\paragraph{Wrong attempt: the model.}
The attempt in Eqs.~\eqref{eq:sort}--\eqref{eq:Qidx} is wrong: it assigns band groups by index where the bands cross. It seeks the displacement $Q$ of a totally symmetric ($A_1$) mode, such as that of Te, in a crystal holding $N$ electron--hole pairs per cell. The crystal is a two-band model, and the numbers below belong to the model, not to tellurium. Energies and counts are per cell. The bands are
\begin{equation}
\varepsilon_c=\frac{\Delta}{2}+x,\qquad
\varepsilon_v=-\frac{\Delta}{2}-x,\qquad
\Delta=\Delta_0-DQ ,
\label{eq:bands}
\end{equation}
where $x(\mathbf k)$ covers $[0,W]$ with a constant density of states $g=\frac{2}{W}$, spin included, independent of $Q$. A positive $\Delta$ is the gap $E_g$. For negative $\Delta$ the bands cross on the surface $x=-\Delta/2$.

We assume that no matrix element connects $c$ and $v$ at any $\mathbf k$ or $Q$, and that carriers equilibrate within each band without recombining. The configuration with $v$ full and $c$ empty has energy $KQ^2/2$ for either sign of $\Delta$. The bands are mirror images, so the occupations obey $f_c=1-f_v\equiv p(x)$, and
\begin{equation}
\begin{aligned}
E&=\tfrac12KQ^2+g\int_0^W\bigl[f_c\varepsilon_c-(1-f_v)\varepsilon_v\bigr]dx\\
 &=\tfrac12KQ^2+g\int_0^W p(x)\,(\Delta+2x)\,dx .
\end{aligned}
\label{eq:E}
\end{equation}
The assumed parameters are $\Delta_0=0.3$~eV, $D=5$~eV/\AA, $K=20$~eV/\AA$^2$ and $W=2$~eV. We take $N=0.4$, below the band capacity $gW=2$. Unless a temperature $T$ appears, the limit $T\to0$ is meant, in which the free energy $F$ equals $E$.

\paragraph{Wrong attempt: filling the levels.}
Sort the eigenvalues at each $\mathbf k$, call the first ``valence'' and the second ``conduction'':
\begin{equation}
\varepsilon_\pm=\pm\left|\frac{\Delta}{2}+x\right|,\qquad
N\text{ electrons in }\varepsilon_+,\quad N\text{ holes in }\varepsilon_-
\qquad\text{(wrong)}.
\label{eq:sort}
\end{equation}
For $\Delta<0$ put $a=-\Delta/2$. The full lower band has $p=1$ for $x<a$, so Eq.~\eqref{eq:E} gives it the energy $KQ^2/2-ga^2$. The upper band has density of states $g$ just above the energy $a$ and twice that below it. For $ga\le\frac{N}{2}$ the two Fermi levels are therefore $\mu_+=-\mu_-=N/g-a$, and creating the pairs costs $g(a^2+\mu_+^2)$. The sum is
\begin{equation}
F_{\rm idx}=\tfrac12KQ^2+N\Delta+\frac{N^2}{g}+\frac{g\Delta^2}{4},
\qquad -\frac Ng\le\Delta\le0
\qquad\text{(wrong)}.
\label{eq:Fidx}
\end{equation}
With $\lambda=\frac{g}{2}\frac{D^2}{K}$, its minimum lies at
\begin{equation}
Q_{\rm idx}=\frac{D\,(N+g\Delta_0/2)}{K(1+\lambda)}=0.0846\ \text{\AA}
\qquad\text{(wrong)}.
\label{eq:Qidx}
\end{equation}
There $\Delta=-0.123$~eV, inside the range of Eq.~\eqref{eq:Fidx}.

\paragraph{The symptom: a conserved number drifts.}
Count the electrons that actually sit in band $c$. For $x>a$ the $c$ state is the upper level, filled up to $x=N/g$. For $x<a$ it is the lower level, and it has been emptied because it lies above $\mu_-$. Hence
\begin{equation}
N_c=g\left(\frac Ng-a\right)=N+\frac{g\Delta}{2}.
\label{eq:leak}
\end{equation}
The population of $c$ changes with $Q$, although nothing connects $c$ to $v$. The bottom of $c$ is also empty beneath filled states of the same band, which contradicts equilibrium within that band.

The drift shows in the mode stiffness. By Eq.~\eqref{eq:Fidx} the force is $-KQ+DN_c$, so the stiffness jumps from $K$ to $K(1+\lambda)$ as $\Delta$ passes below zero. A check of the derivative with respect to $N$ misses the fault: $\partial F_{\rm idx}/\partial N=\Delta+\frac{2}{g}N=\mu_+-\mu_-$. The attempt is a consistent minimisation under the wrong constraints.

\paragraph{The faulty line.}
The fault is Eq.~\eqref{eq:sort}. For $x<a$ the first eigenvalue is $\varepsilon_c$ and the second is $\varepsilon_v$, so sorting exchanges the groups over that part of the zone. The conserved quantity is the population of the subspace $c$, whose projector $\hat P_c$ commutes with the Hamiltonian. A state belongs to the conduction group if $\langle\psi|\hat P_c|\psi\rangle=1$ and to the valence group if this value vanishes, whatever its index. At a degeneracy the eigenstates are chosen to diagonalise $\hat P_c$.

\paragraph{Mended: why two constraints keep $F$ variational.}
Let state $i$ have occupation $f_i$ and weight $w_i$, which includes the $\mathbf k$-point weight and spin. Let $E$ be stationary in the orbitals, with $\partial E/\partial f_i=w_i\varepsilon_i$. This is Janak's theorem in density-functional theory, and it holds in the model by Eq.~\eqref{eq:E}. With the groups fixed by $\hat P_c$, define
\begin{equation}
\begin{gathered}
F=E+k_BT\sum_i w_i\bigl[f_i\ln f_i+(1-f_i)\ln(1-f_i)\bigr],\\
\sum_{i\in c}w_if_i=N,\qquad \sum_{i\in v}w_if_i=\sum_{i\in v}w_i-N .
\end{gathered}
\label{eq:F}
\end{equation}
Each constraint takes its own Lagrange multiplier, $\mu_c$ or $\mu_v$. Stationarity requires $\partial F/\partial f_i=w_i\mu_b$ for a state in group $b$, which gives
\begin{equation}
f_i=\frac{1}{1+e^{(\varepsilon_i-\mu_b)/k_BT}},\qquad b=c,v .
\label{eq:FD}
\end{equation}
In the model $E$ is linear in the occupations and the entropy term is strictly convex, so this point is the minimum. A change of occupations alters $F$ by $\sum_b\mu_b\sum_{i\in b}w_i\,df_i$, and the inner sums are $dN$ for $c$ and $-dN$ for $v$. Thus
\begin{equation}
\frac{\partial F}{\partial N}=\mu_c-\mu_v,\qquad
X\equiv-\left(\frac{\partial F}{\partial Q}\right)_N
=-\left(\frac{\partial E}{\partial Q}\right)_{f}.
\label{eq:deriv}
\end{equation}
The force $X$ contains no derivative of the occupations.

\paragraph{Mended: from the Fermi levels to force and strain.}
Take $E_g>0$ and carriers in Bloch states, and let $T\to0$ before $N\to0$. Then $\mu_c$ and $\mu_v$ tend to the band edges, and $\mu_c-\mu_v\to E_g$. Assume that this limit may be differentiated with respect to $Q$ and the pressure $P$. Equality of mixed derivatives of $F$ gives $\partial X/\partial N=-\partial(\mu_c-\mu_v)/\partial Q$.

For the cell volume $V$, use $G=F+PV$, minimised over $V$ and $Q$. It obeys $dG=V\,dP+(\mu_c-\mu_v)\,dN$, so $\partial V/\partial N=\partial(\mu_c-\mu_v)/\partial P$. To first order in the pair density $n=N/V$, the photoinduced force and the volume change at fixed pressure are
\begin{equation}
\delta X=-N\frac{dE_g}{dQ},\qquad
\frac{\delta V}{V}=n\frac{dE_g}{dP}.
\label{eq:result}
\end{equation}
Here $dE_g/dP$ refers to the unexcited crystal with $Q$ relaxed at each pressure. A gap that falls under pressure therefore makes the excited crystal contract.

\paragraph{Why the order of limits matters.}
At fixed $T>0$ and $N\to0$, Eq.~\eqref{eq:FD} becomes a Boltzmann distribution of electrons and holes. Integrating it over the model bands gives
\begin{equation}
\mu_c-\mu_v\simeq\Delta+2k_BT\ln\frac{N}{gk_BT\,(1-e^{-W/k_BT})},
\label{eq:boltz}
\end{equation}
which diverges logarithmically instead of tending to $E_g$. The logarithm is independent of $Q$ in the model and adds no force.

\paragraph{Mended: through the crossing.}
The constraint on $c$ fixes $\mu_c-\Delta/2$ in terms of $N$ and $T$, so $p(x)$ does not depend on $Q$. The force is then $-KQ+DN$ at any $N$ and $T$ and for either sign of $\Delta$. The force in Eq.~\eqref{eq:result} thus extends, for these rigid bands, to finite $N$, with the signed $\Delta$ in place of $E_g$. At $T\to0$, $p=1$ for $x<N/g$, and
\begin{equation}
F=\tfrac12KQ^2+N\Delta+\frac{N^2}{g},\qquad Q_*=\frac{DN}{K}.
\label{eq:right}
\end{equation}
The term $g\Delta^2/4$ in Eq.~\eqref{eq:Fidx} is the whole error of the attempt.

\paragraph{The size of the error.}
The bands cross at the minimum $Q_*$ once $N$ exceeds $N_\times=K\Delta_0/D^2=0.240$. Below this value both assignments agree at $Q_*$. Above it, and within the range of Eq.~\eqref{eq:Fidx}, subtracting Eq.~\eqref{eq:Qidx} from $Q_*$ gives
\begin{equation}
\frac{Q_*-Q_{\rm idx}}{Q_*}=\frac{\lambda}{1+\lambda}\left(1-\frac{N_\times}{N}\right).
\label{eq:err}
\end{equation}
With $\lambda=0.625$, the two minima compare as follows.
\begin{center}
\begin{tabular}{lcc}
 & by index (wrong) & by projector\\
\hline
Displacement (\AA) & $0.0846$ & $0.100$\\
$\Delta$ (eV) & $-0.123$ & $-0.200$\\
Electrons in band $c$ & $0.338$ & $0.400$\\
Stiffness (eV/\AA$^2$) & $32.5$ & $20.0$\\
\end{tabular}
\end{center}
Assignment by index makes the $A_1$ displacement of the model 15.4\% too small. Since $KQ=DN_c$ at either minimum, the same fraction of the electrons is missing from band $c$. At fixed mode mass the frequency of small oscillations is too high by the factor $\sqrt{1+\lambda}$, that is, by 27.5\%.

A spurious kink at $N_\times=0.240$, where the bands begin to cross at the minimum, marks the assignment by index in the plot of equilibrium displacement against $N$, drawn for $T\to0$ with $\Delta_0=0.3$~eV, $D=5$~eV/\AA, $K=20$~eV/\AA$^2$ and $W=2$~eV. Below $N_\times$ the two curves coincide. Above it the assignment by projector continues along the straight line $Q_*=DN/K$, while the slope of $Q_{\rm idx}$ is smaller by the factor $1+\lambda=1.625$.

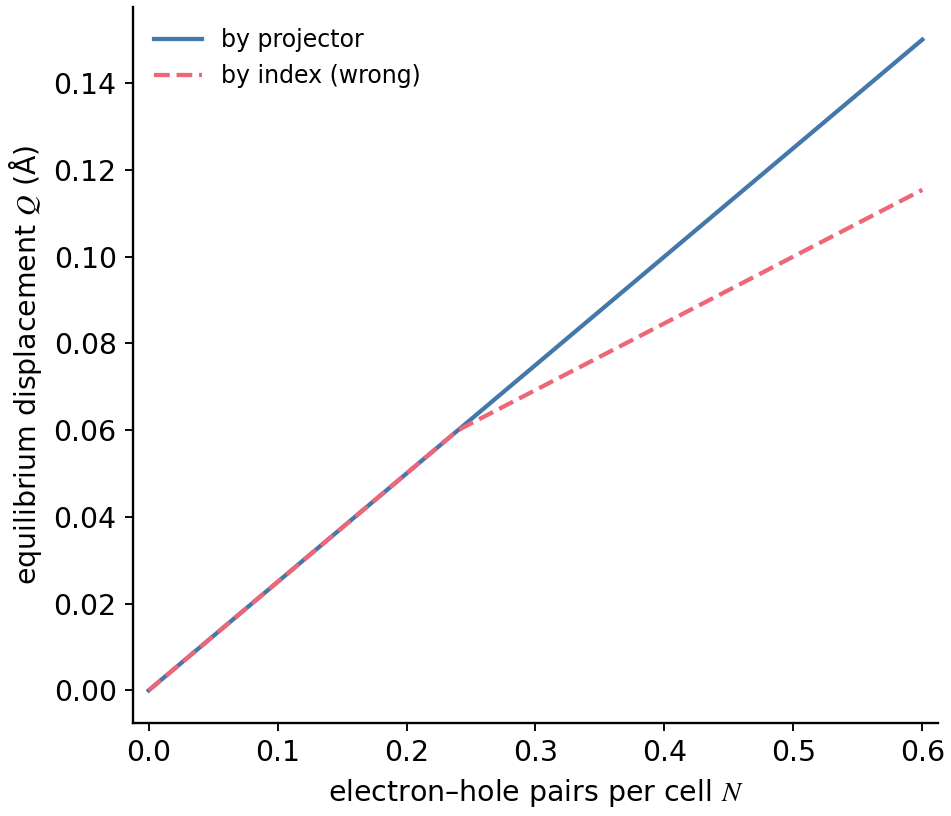

